Counting F atoms by HF when F₂ is in the tube

F and F₂ enter a tube in N₂, and I titrate with H₂ in excess. Two steps make HF:

F + H₂ → HF + H
H + F₂ → HF + F

The second step returns the F atom, so one F can give several HF. I want the entering F density n from HF readings, together with the ratio κ = k/k_w. Here k is the rate coefficient of H + F₂ and k_w the first-order rate of H loss at the wall.

Readings

The values below are made for this exercise and rounded as data are. I vary the entering F₂ density x at fixed n and fixed total flow, and read the final HF density y.

x (cm⁻³) | y (cm⁻³)
2 × 10¹³ | 2.67 × 10¹²
4 × 10¹³ | 3.22 × 10¹²
6 × 10¹³ | 3.93 × 10¹²
8 × 10¹³ | 4.55 × 10¹²
10¹⁴ | 5.14 × 10¹²

Each y carries an independent random error of standard deviation s = 5 × 10¹⁰ cm⁻³, rounding included. The HF calibration adds a common scale error of standard deviation 4.0 %. I take the x values as exact.

Premises

I follow a parcel of gas at constant volume and temperature. F is lost in the first step alone, and H either meets F₂ or is lost at the wall. Wall loss of H forms no HF and consumes no F. F₂ reacts with H alone, and no HF is lost. k and k_w are the same in all five runs. At the HF reading point all F and H have gone.

One chain first

Suppose F₂ is barely depleted. An H atom then regenerates F with probability

p = kx/(kx + k_w), so p/(1 − p) = κx.

The first step happens 1 + p + p² + … = 1/(1 − p) times per entering F, and the second p/(1 − p) times. Each event makes one HF, so the yield per entering F is

1/(1 − p) + p/(1 − p) = (1 + p)/(1 − p) = 1 + 2κx.

The count 1/(1 − p) is the gross use of H₂. Each chain ends with one H lost at the wall. If the wall returns it as half an H₂, the net use is 1/(1 − p) − 1/2 = (1 + p)/[2(1 − p)], half the HF yield, as the hydrogen balance requires.

Now with F₂ depletion

I don't want to assume small depletion before I know κ. Let f, h and X be the densities of F, H and F₂ in the parcel, and r the rate of the first step:

df/dt = −r + khX
dh/dt = r − khX − k_w h
dX/dt = −khX

Adding the first two lines gives d(f + h)/dt = −k_w h. The sum f + h starts at n and ends at zero, so k_w ∫h dt = n. The third line then integrates to

X_end = x exp(−k ∫h dt) = x exp(−κn).

Fluorine atoms are conserved: n + 2x = y + 2X_end. Hence

y = n + 2x[1 − exp(−κn)].

This is a straight line in x even with depletion. Its intercept is a = n and its slope is b = 2[1 − exp(−κn)]. For κn → 0 it returns y/n = 1 + 2κx, the single-chain result. Inverting,

n = a, κ = L/a, with L = −ln(1 − b/2).

Fit

With means x̄ and ȳ over the five runs and S = Σ(xᵢ − x̄)², least squares gives

b = Σ(xᵢ − x̄)yᵢ/S = 0.0314
a = ȳ − b x̄ = 2.02 × 10¹² cm⁻³

so that

n = 2.02 × 10¹² cm⁻³
κ = 7.82 × 10⁻¹⁵ cm³.

The squared residuals, summed and divided by s², give 2.0 for three degrees of freedom.

How much of the HF comes from the entering F atoms themselves, and how much does the chain add? The plot shows the readings and the fitted line against x, at fixed total flow and fixed n, with the line extended to x = 0 and the fitted n = 2.02 × 10¹² cm⁻³ drawn as a level. The line starts from this level at zero F₂, and its rise above it is the HF added by the chain.

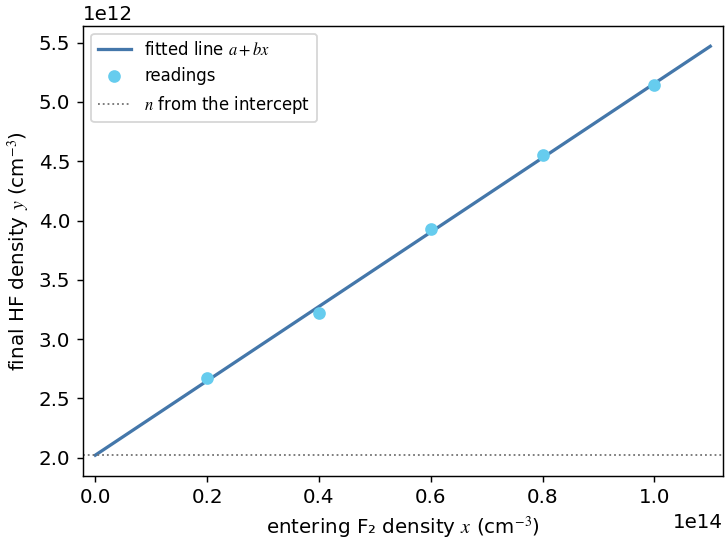

The fraction of F₂ consumed is b/2 = 1.6 %, the same in every run. Had I used the undepleted slope 2κn, I would have found κ = b/(2a), lower by 0.79 %. That shift is smaller than the random error of κ found below.

How the random errors carry through

The fit is linear in the readings:

δb = Σ(xᵢ − x̄)δyᵢ/S
δa = Σ[1/5 − x̄(xᵢ − x̄)/S]δyᵢ

Squaring and averaging, with Σ(xᵢ − x̄) = 0, I get

var b = s²/S
var a = s²(1/5 + x̄²/S)
cov(a,b) = −s²x̄/S.

The covariance is negative: a reading error that tilts the line up lowers its intercept. Differentiating ln κ = ln L − ln a gives

δκ/κ = D δb − δa/a, with D = 1/[(2 − b)L],

and therefore

var κ/κ² = D² var b + var a/a² − 2D cov(a,b)/a.

The last term adds, since cov(a,b) < 0. The random standard error is 2.6 % for n and 5.0 % for κ. Without the covariance I would have quoted 3.6 % for κ, which is too small.

How the HF scale error carries through

Let every y be multiplied by 1 + ε. Then a and b are both multiplied by 1 + ε, and to first order

δn/n = ε, δκ/κ = (bD − 1)ε.

The factor bD − 1 is 0.0079. The calibration error thus passes in full to n and almost cancels in κ. Random and scale errors are independent, so I add their variances:

n = (2.02 × 10¹² ± 9.6 × 10¹⁰) cm⁻³
κ = (7.82 × 10⁻¹⁵ ± 3.9 × 10⁻¹⁶) cm³

These are one standard error each, to first order in the data errors.

What the chain did to the count

From κ I get the regeneration probability at the entering F₂ density, and from the fitted line the HF formed per entering F:

x (cm⁻³) | p | HF per F
2 × 10¹³ | 0.135 | 1.31
4 × 10¹³ | 0.238 | 1.62
6 × 10¹³ | 0.319 | 1.93
8 × 10¹³ | 0.385 | 2.24
10¹⁴ | 0.439 | 2.55

In all five runs p is below one half, so the wall takes more H than F₂ does. Even so, reading HF as F one for one in the last run would overstate n by a factor of 2.55. The gross use of H₂ there is 1.78 molecules per entering F.

The error of p follows from p = κx/(1 + κx), which gives δp = p(1 − p) δκ/κ. In the last run p = 0.439 ± 0.01.

The two regeneration fates balance, p = 1/2, at x = 1/κ = 1.28 × 10¹⁴ cm⁻³. The intercept needs no value of k or k_w: extrapolating HF to zero F₂ removes the chain and leaves the F density.